# Thermal desorption and the dangling-bond floor after atomic hydrogen cleaning

In a site model of atomic hydrogen cleaning, the atoms that strip chlorine and passivate the freed bonds also pull bound hydrogen off again. A fraction of the bonds therefore stays vacant however large the dose. That this floor is set by two cross-sections, whatever the flux and the wafer temperature, rests on the assumption that bound hydrogen does not desorb thermally. We locate that assumption in the derivation, drop it, and evaluate the correction for a model of chlorinated Ge(100).

## The floor and its premises

1. The surface has a fixed number of equivalent sites. Fractions $x$, $h$ and $v$ of them carry chlorine, carry hydrogen or are vacant, with $x+h+v=1$. A vacant site counts as one dangling bond. At the start $x=1$.
2. Hydrogen atoms arrive with a uniform, constant flux $J$, in atoms per area and time. The dose after a time $t$ is $F=Jt$.
3. An arriving atom strips chlorine as HCl with cross-section $\sigma_x$, fills a vacant site with cross-section $\sigma_a$, and abstracts bound hydrogen as H₂ with cross-section $\sigma_b$. The cross-sections are positive and independent of coverage and temperature.
4. The product molecules do not return, and chlorine leaves by no route other than stripping.
5. Bound hydrogen leaves by no route other than abstraction.

A site undergoes a reaction of cross-section $\sigma$ at the rate $J\sigma$. Counting gains and losses gives

$$
\frac{dx}{dt}=-J\sigma_x x,\qquad
\frac{dh}{dt}=J(\sigma_a v-\sigma_b h),\qquad
\frac{dv}{dt}=J(\sigma_x x+\sigma_b h-\sigma_a v). \tag{1}
$$

Introduce the abbreviations

$$
s=\sigma_a+\sigma_b,\qquad h_0=\frac{\sigma_a}{s},\qquad v_0=\frac{\sigma_b}{s}=1-h_0 .
$$

Dividing by $J$ turns time into dose. The first equation gives $x=e^{-\sigma_x F}$, and with $v=1-x-h$ the second becomes

$$
\frac{dh}{dF}=\sigma_a(1-x)-s\,h. \tag{2}
$$

We mark its solution for $h=0$ at $F=0$ by a superscript (0). For $\sigma_x\neq s$ the vacant fraction is

$$
v^{(0)}(F)=v_0+\frac{\sigma_x-\sigma_b}{s-\sigma_x}\,e^{-\sigma_x F}-\frac{h_0\,\sigma_x}{s-\sigma_x}\,e^{-sF}, \tag{3}
$$

and $h^{(0)}=1-x-v^{(0)}$. Both exponentials die away. The chlorine fraction tends to zero, while the vacant fraction tends to

$$
v_0=\frac{\sigma_b}{\sigma_a+\sigma_b}.
$$

"Floor" means this large-dose limit throughout. At the floor, filling and abstraction balance: $\sigma_a v_0=\sigma_b h_0$.

## Where the assumption enters

Premise 5 makes every term on the right of Eq. (1) proportional to $J$, and this is used twice.

First, it lets $J$ divide out. A weak flux for a long time then gives the same surface as a strong flux for a short time, and the floor contains no flux.

Second, it makes all rates vanish at $J=0$. The surface is then frozen once the hydrogen source is switched off, so the floor reached under the beam is also the vacant fraction of the cooled wafer.

A loss of hydrogen that needs no arriving atom breaks both steps. We treat them in turn.

## Dropping the assumption

Keep premises 1 to 4, and let two hydrogen atoms on neighbouring sites leave together as H₂, which frees both sites. Take the species to be randomly mixed over the sites. If each site has $z$ neighbours, there are $zh^2/2$ hydrogen pairs per site. If each pair desorbs at the rate $w$ and removes two atoms, the hydrogen fraction falls at the rate $kh^2$, with $k=zw$. For $k$ we take the Arrhenius form

$$
k(T)=\nu\,e^{-E/k_BT},
$$

where $T$ is the wafer temperature, $k_B$ is Boltzmann's constant, and the prefactor $\nu$ and barrier $E$ are constants.

The chlorine equation is unchanged, so $x=e^{-\sigma_x F}$ still holds. Equation (2) gains one term:

$$
\frac{dh}{dF}=\sigma_a(1-x)-s\,h-s\,\varepsilon h^2,\qquad \varepsilon=\frac{k}{Js}. \tag{4}
$$

The flux now survives in the dimensionless number $\varepsilon$. It compares the desorption rate constant with the rate $Js$ at which the beam restores the balance between hydrogen and vacant sites. Temperature, and hence $\varepsilon$, is held constant during the clean.

### The first correction

Let $d=v-v^{(0)}$ be the excess of vacant sites at a given dose. Since $x$ is unchanged, $d=h^{(0)}-h$. Subtracting Eq. (4) from Eq. (2) gives $dd/dF=-s\,d+s\varepsilon h^2$ with $d=0$ at the start, so

$$
d(F)=s\varepsilon\int_0^F e^{-s(F-F')}\,h(F')^2\,dF'. \tag{5}
$$

Each desorption event makes vacancies, and the beam erases the memory of it over a dose $1/s$.

The integrand is not negative, so desorption cannot lower the vacant fraction, and $h\le h^{(0)}$. Equation (2) keeps $h^{(0)}$ at or below $h_0$, because its right side is not positive at $h=h_0$. Equation (4) keeps $h$ from turning negative, because its right side is not negative at $h=0$. Putting $0\le h\le h_0$ into Eq. (5) gives $0\le d\le\varepsilon h_0^2$ at every dose.

To first order in $\varepsilon$, replace $h$ in the integral by $h^{(0)}$. At large dose $h^{(0)}$ tends to $h_0$ and the exponential integrates to $1/s$. The floor therefore rises by

$$
\boxed{\;\Delta_1=\varepsilon h_0^2=\frac{k}{J}\,\frac{\sigma_a^2}{(\sigma_a+\sigma_b)^3}\;} \tag{6}
$$

To this order the floor is a straight line in $1/J$ with intercept $v_0$. Of two cleans with the same dose and temperature, the one with ten times the flux leaves the same chlorine and one tenth of the first-order excess.

### The error of the first correction

With $x=0$, the steady state of Eq. (4) obeys $h_0-h_\infty-\varepsilon h_\infty^2=0$. Its positive root gives

$$
h_\infty=\frac{2h_0}{1+\sqrt{1+4\varepsilon h_0}},\qquad v_\infty=1-h_\infty. \tag{7}
$$

The surface does reach this state. The deviation $y=h-h_\infty$ satisfies

$$
\frac{dy}{dF}=-s\,[1+\varepsilon(h+h_\infty)]\,y-\sigma_a x,
$$

so it is damped with a coefficient of at least $s$, while its source term vanishes with the chlorine.

Call the full rise of the floor $\Delta=v_\infty-v_0=\varepsilon h_\infty^2$. For $4\varepsilon h_0<1$, expanding the square root gives the convergent series

$$
\Delta=\varepsilon h_0^2-2\varepsilon^2h_0^3+\dots
$$

A bound that needs no expansion follows from $\Delta=\varepsilon(h_0-\Delta)^2\ge\varepsilon h_0^2-2\varepsilon h_0\Delta$ together with $\Delta\le\Delta_1$:

$$
\Delta_1(1-2\varepsilon h_0)\le\Delta\le\Delta_1. \tag{8}
$$

Equation (6) thus overestimates the rise, by no more than the fraction $2\varepsilon h_0$ of its own value.

### A small parameter with a large effect

The accuracy of Eq. (6) is governed by $\varepsilon$, but its importance is measured against the floor itself:

$$
\frac{\Delta_1}{v_0}=\frac{k\,h_0^2}{J\sigma_b}. \tag{9}
$$

Here desorption competes with the abstraction rate $J\sigma_b$ instead of with $Js$. When $\sigma_b\ll\sigma_a$, the floor can double while $\varepsilon$ is still much less than one.

For $\sigma_a>\sigma_b$ the doubling point follows from the steady-state condition. Setting $\Delta=v_0$ gives $\varepsilon=v_0/(h_0-v_0)^2$, so the rate constant $k_2$ and, for $\nu>k_2$, the temperature $T_2$ at which the floor doubles are

$$
k_2=J\sigma_b\left(\frac{\sigma_a+\sigma_b}{\sigma_a-\sigma_b}\right)^2,\qquad
T_2=\frac{E}{k_B\ln(\nu/k_2)}. \tag{10}
$$

## Size of the correction for chlorinated Ge(100)

We represent the surface by the following assumed parameters. Every number below belongs to this model and is not a measured property of germanium.

| Assumed parameter | Value |
|---|---|
| Stripping cross-section $\sigma_x$ | 2 × 10⁻¹⁷ cm² |
| Filling cross-section $\sigma_a$ | 5 × 10⁻¹⁶ cm² |
| Abstraction cross-section $\sigma_b$ | 10⁻¹⁷ cm² |
| Desorption prefactor $\nu$ | 10¹³ s⁻¹ |
| Desorption barrier $E$ | 1.6 eV |

Let the flux be 10¹⁵ cm⁻² s⁻¹, and let the clean run until the chlorine fraction is 0.001. This takes a dose of 3.45 × 10¹⁷ cm⁻², or 345 s. The uncorrected floor is $v_0$ = 0.0196, and the restoring time $1/(Js)$ is 1.96 s.

At that dose, Eq. (3) lies above $v_0$ by 2.0 × 10⁻⁵. The first-order form of Eq. (5) has reached 99.8 % of its limit $\Delta_1$. We therefore use the large-dose values for the end of the clean. Equations (6) and (7) give:

| $T$ (K) | $k$ (s⁻¹) | $\varepsilon$ | $\Delta_1$ | $\Delta$ | $\Delta/v_0$ | $v_\infty$ |
|---|---|---|---|---|---|---|
| 450 | 1.20 × 10⁻⁵ | 2.36 × 10⁻⁵ | 2.27 × 10⁻⁵ | 2.27 × 10⁻⁵ | 0.00116 | 0.0196 |
| 500 | 7.46 × 10⁻⁴ | 0.00146 | 0.00141 | 0.00140 | 0.0715 | 0.0210 |
| 550 | 0.0218 | 0.0428 | 0.0411 | 0.0380 | 1.94 | 0.0576 |
| 600 | 0.364 | 0.713 | 0.685 | 0.315 | 16.1 | 0.335 |

At 500 K desorption raises the floor by 7.1 % of $v_0$, and the first correction matches the full rise to better than one percent. At 550 K the rise exceeds the original floor, yet Eq. (6) overestimates it by no more than a tenth. At 600 K, $4\varepsilon h_0$ exceeds one and the series diverges. There Eq. (6) is too large by a factor of 2.2, and Eq. (7) is needed.

By Eq. (10) the floor doubles at 539 K. Ten times the flux moves that point to 577 K, because the flux enters through a logarithm. The barrier enters in proportion: raising $E$ by 0.1 eV moves $T_2$ up by 34 K, and at 500 K it divides $\Delta_1$ by 10.

Since $\Delta\le\Delta_1$, Eq. (9) also gives a sufficient condition for keeping the rise below a chosen fraction $\eta$ of $v_0$:

$$
J\ge\frac{k\,h_0^2}{\eta\,\sigma_b}.
$$

For $\eta$ = 10 % at 550 K, this asks for a flux of 2.1 × 10¹⁶ cm⁻² s⁻¹.

## After the source is switched off

The second use of premise 5 was to freeze the surface at $J=0$. With desorption, hydrogen keeps leaving and nothing replaces it: $dh/dt=-kh^2$. Start from the steady state at a temperature $T_0$ and integrate $d(1/h)/dt=k$. The final vacant fraction is

$$
v_{\rm end}=1-\frac{h_\infty}{1+h_\infty Q},\qquad Q=\int k\,dt. \tag{11}
$$

Let the wafer cool from $T_0$ to $T_1$ at a constant rate $r$, and write $\theta=E/k_B$. The exponential integral $E_2(u)=\int_1^\infty e^{-u\xi}\,\xi^{-2}\,d\xi$ has the property that $T\,E_2(\theta/T)$ is an antiderivative of $e^{-\theta/T}$. Hence

$$
Q=\frac{\nu}{r}\left[T_0\,E_2\!\left(\frac{\theta}{T_0}\right)-T_1\,E_2\!\left(\frac{\theta}{T_1}\right)\right]\equiv k(T_0)\,t_c .
$$

This defines $t_c$, the time at $T_0$ that would cause the same loss as the whole ramp. Because $1/T\ge 1/T_0+(T_0-T)/T_0^2$, the rate constant falls at least as fast as $e^{-t/\tau}$, where $\tau=k_BT_0^2/(Er)$. It follows that $t_c\le\tau$.

Expanding Eq. (11) to first order in $k(T_0)$ joins the two effects of the assumption:

$$
\boxed{\;v_{\rm end}\approx v_0+h_0^2\,k(T_0)\left(\frac{1}{Js}+t_c\right)\;} \tag{12}
$$

The right side is also an upper bound, since $\Delta\le\varepsilon h_0^2$ and the loss on cooling, $h_\infty^2Q/(1+h_\infty Q)$, is at most $h_0^2Q$. The cooling term is $Jst_c$ times the term under the beam. It contains no flux, so a stronger source does not reduce it.

Take $T_0$ = 500 K, $T_1$ = 300 K and $r$ = 1 K/s. Then $t_c$ = 12.8 s, against the bound $\tau$ = 13.5 s, and $Jst_c$ = 6.5. Cooling without the beam thus makes the larger part of the correction. Equation (11) gives $v_{\rm end}$ = 0.0301, and Eq. (12) gives 0.0302. The cooled surface lies 53 % above $v_0$, compared with 7.1 % at the moment of switch-off.

How warm can the clean be before the vacant fraction leaves the floor $v_0$? The plot shows $v_\infty$ under the beam and $v_{\rm end}$ after cooling without it to 300 K at 1 K/s, both against $T_0$, for $J$ = 10¹⁵ cm⁻² s⁻¹ and for ten times that flux. Under the beam the first correction holds to beyond the doubling point, which the stronger flux moves from 539 K to 577 K, whereas the cooled surface leaves the floor at a lower temperature and gains little from the stronger flux.

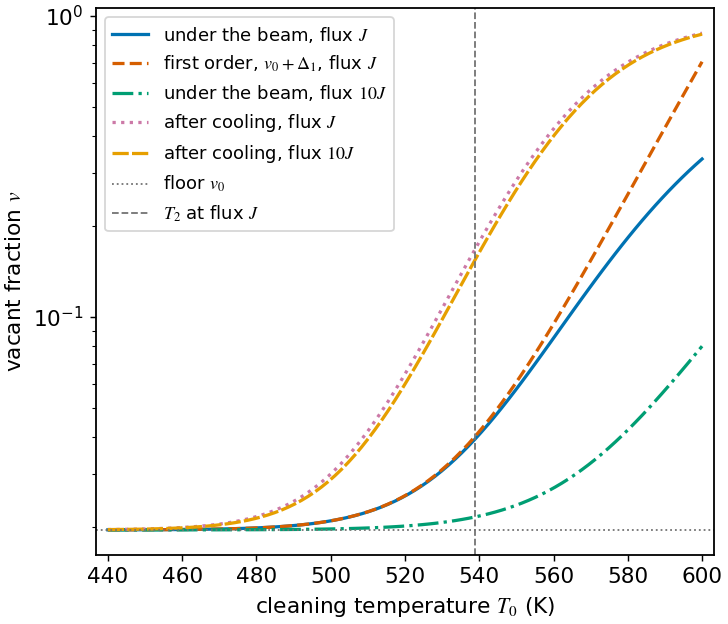

Suppose instead that the beam stays on during the first part of the ramp. With the chlorine gone and $h$ at its steady value for $T_0$, the rate of change at a lower temperature is $dh/dt=[k(T_0)-k(T)]\,h^2\ge0$. The vacant fraction therefore cannot climb above its starting value while the beam is on. If the model surface is cooled under the beam to 450 K, allowed to settle there, and then cooled to 300 K at the same rate without the beam, Eq. (11) puts the final vacant fraction 0.73 % above the floor $\sigma_b/(\sigma_a+\sigma_b)$.